Two H₂ molecules on four sites: perfect pairing worked to the end

I want every term of the GVB perfect-pairing (GVB-PP) energy to appear in a model I can solve by hand. One H₂ has no inter-pair term, so I take two molecules, AB and CD, stretched together to bond length R.

General statement

Orbitals are real and orthonormal, two per pair. Pair P has the singlet function c₁|1 1̄| + c₂|2 2̄|, with c₁² + c₂² = 1. I write J_ij = (ii|jj), K_ij = (ij|ij), f_i = c_i², and let sums run over all ordered i, j:

E = 2 Σ_i f_i h_ii + Σ_ij (a_ij J_ij + b_ij K_ij)

Same orbital: a_ii = f_i, b_ii = 0.
Same pair, i ≠ j: a_ij = 0, b_ij = c_i c_j, sign kept.
Different pairs: a_ij = 2f_i f_j, b_ij = −f_i f_j.

The last line follows from the Slater–Condon rules: two doubly occupied orbitals i and j interact with 4J_ij − 2K_ij, and the ordered sum counts them twice.

Varying c₁, c₂ at fixed norm gives a two-by-two CI with

H_ii = 2h_ii + J_ii + 2 Σ_k f_k (2J_ik − K_ik), k in other pairs
H₁₂ = K₁₂

For the orbitals I define F_i = f_i h + Σ_j (a_ij J_j + b_ij K_j), where ⟨p|J_j|q⟩ = (pq|jj) and ⟨p|K_j|q⟩ = (pj|qj). Under the rotation dφ_i = φ_j dθ, dφ_j = −φ_i dθ,

dE/dθ = 4⟨i|F_i − F_j|j⟩,

so stationarity requires ⟨i|F_i − F_j|j⟩ = 0.

The model

One orthonormal orbital sits on each atom. Hopping is −t within a molecule and zero between molecules. The nonzero repulsion integrals, up to permutation of indices, are (AA|AA) = U, (AA|BB) = V, and for every pair of sites on different molecules (AA|CC) = W and (AC|AC) = X. Protons repel each other, and attract electrons on other atoms, with the same V and W. Counting energy from separate atoms, the site energy is α = −V − 2W.

Within AB I take
φ₁ = cos θ A + sin θ B, φ₂ = −sin θ A + cos θ B,
c₁ = cos χ, c₂ = sin χ.

With D = U − V and s = sin 2θ, the integrals are
h₁₁ = α − ts, h₂₂ = α + ts,
J₁₁ = J₂₂ = U − Ds²/2, K₁₂ = Ds²/2.

The general energy for one pair becomes

E_P = 2α + U − 2ts cos 2χ − (D/2)s²(1 − sin 2χ).

Between molecules J_ik = W and K_ik = X for any θ, so the inter-pair energy is 4W − 2X.

Orbital condition

Inserting the integrals into F₁ and F₂ gives

4⟨1|F₁ − F₂|2⟩ = −4t cos 2θ cos 2χ − 2Ds cos 2θ (1 − sin 2χ).

This equals dE_P/dθ and vanishes at θ = π/4, where the orbitals are the bonding g and antibonding u combinations. Rotations between molecules are stationary too: each integral they need has an odd number of indices on each molecule, and the model sets those to zero.

Pair condition

At θ = π/4 the other molecule adds 4W − 2X to both diagonal CI elements. It shifts the root and leaves the coefficients alone:

tan 2χ = −D/(4t), f_u = ½ − t/√(4t² + D²/4).

Since K₁₂ > 0, the lower root has c_g and c_u of opposite sign. Adding the two roots counts the inter-pair energy twice, so I subtract it once. With the proton repulsion, V within each molecule and W for each of the four proton pairs between them,

E_tot = 2ΔE − 2X, ΔE = D/2 − √(4t² + D²/4).

ΔE is also the lowest eigenvalue of an isolated molecule in the full product basis AA, AB, BA, BB.

Numbers

Assumed parameters: U = 12 eV; t = t₀ exp[−(R − R₀)/λ] with t₀ = 3 eV, R₀ = 1 Å, λ = 0.5 Å; V = k/√(R² + (k/U)²) with k = e²/(4πε₀); W = 2 eV and X = 0.05 eV, both held fixed.

ΔE₀ = D/2 − 2t is the energy with c_u = 0. Energies are in eV.

R/Å | t | D | f_u | ΔE | ΔE₀
1 | 3 | 2.78 | 0.0129 | −4.77 | −4.61
2 | 0.406 | 5.83 | 0.366 | −0.111 | 2.10
3 | 0.0549 | 7.54 | 0.485 | −0.00160 | 3.66

At R = 2 Å the two-molecule total is E_tot = −0.322 eV.

To see the orbital condition fail, I keep χ from the first row and set θ = π/6. Both sides of the gradient identity then give −8.80 eV per radian.

As R → ∞, t and V go to zero. Then ΔE → 0 and f_u → ½, and the pair function becomes the product of (AB + BA)/√2 and the singlet spin function: one electron on each atom. With c_u = 0 the curve goes to U/2 instead. The signed term 2c_g c_u K_gu, whose limit is −U/2, removes that error.

How early in the stretch does the curve with c_u = 0 go wrong? The plot shows ΔE and ΔE₀ against R, with U = 12 eV, t₀ = 3 eV, R₀ = 1 Å and λ = 0.5 Å held fixed. ΔE₀ already rises above the energy of separate atoms between 1 and 2 Å and then climbs slowly towards U/2, while ΔE approaches zero from below.

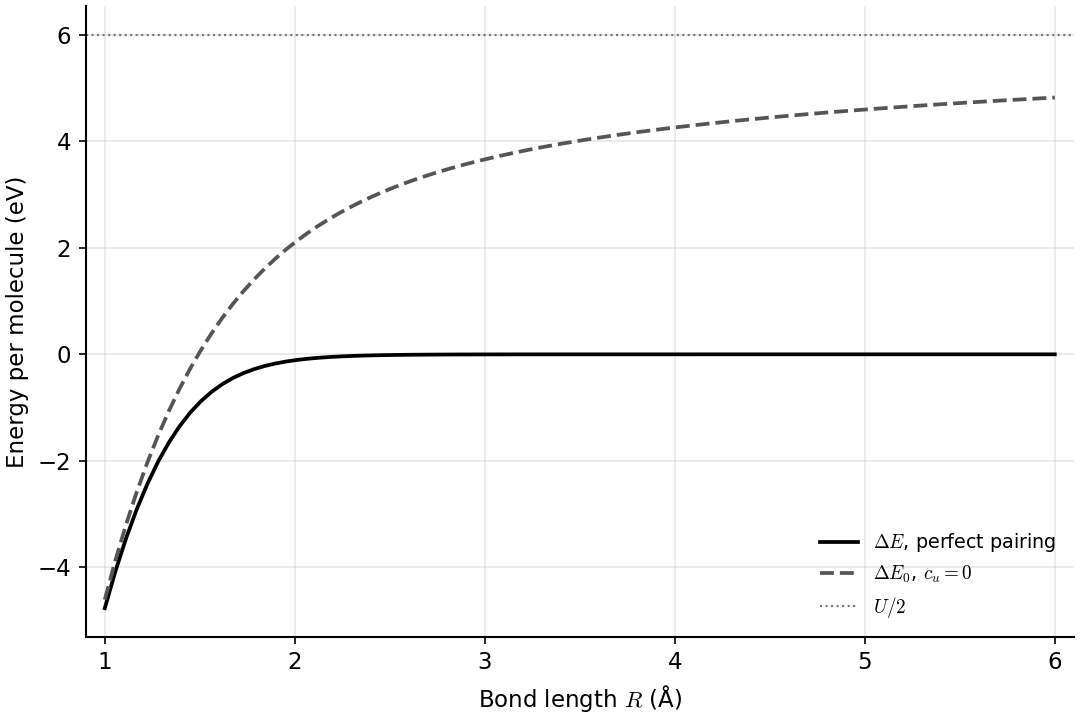

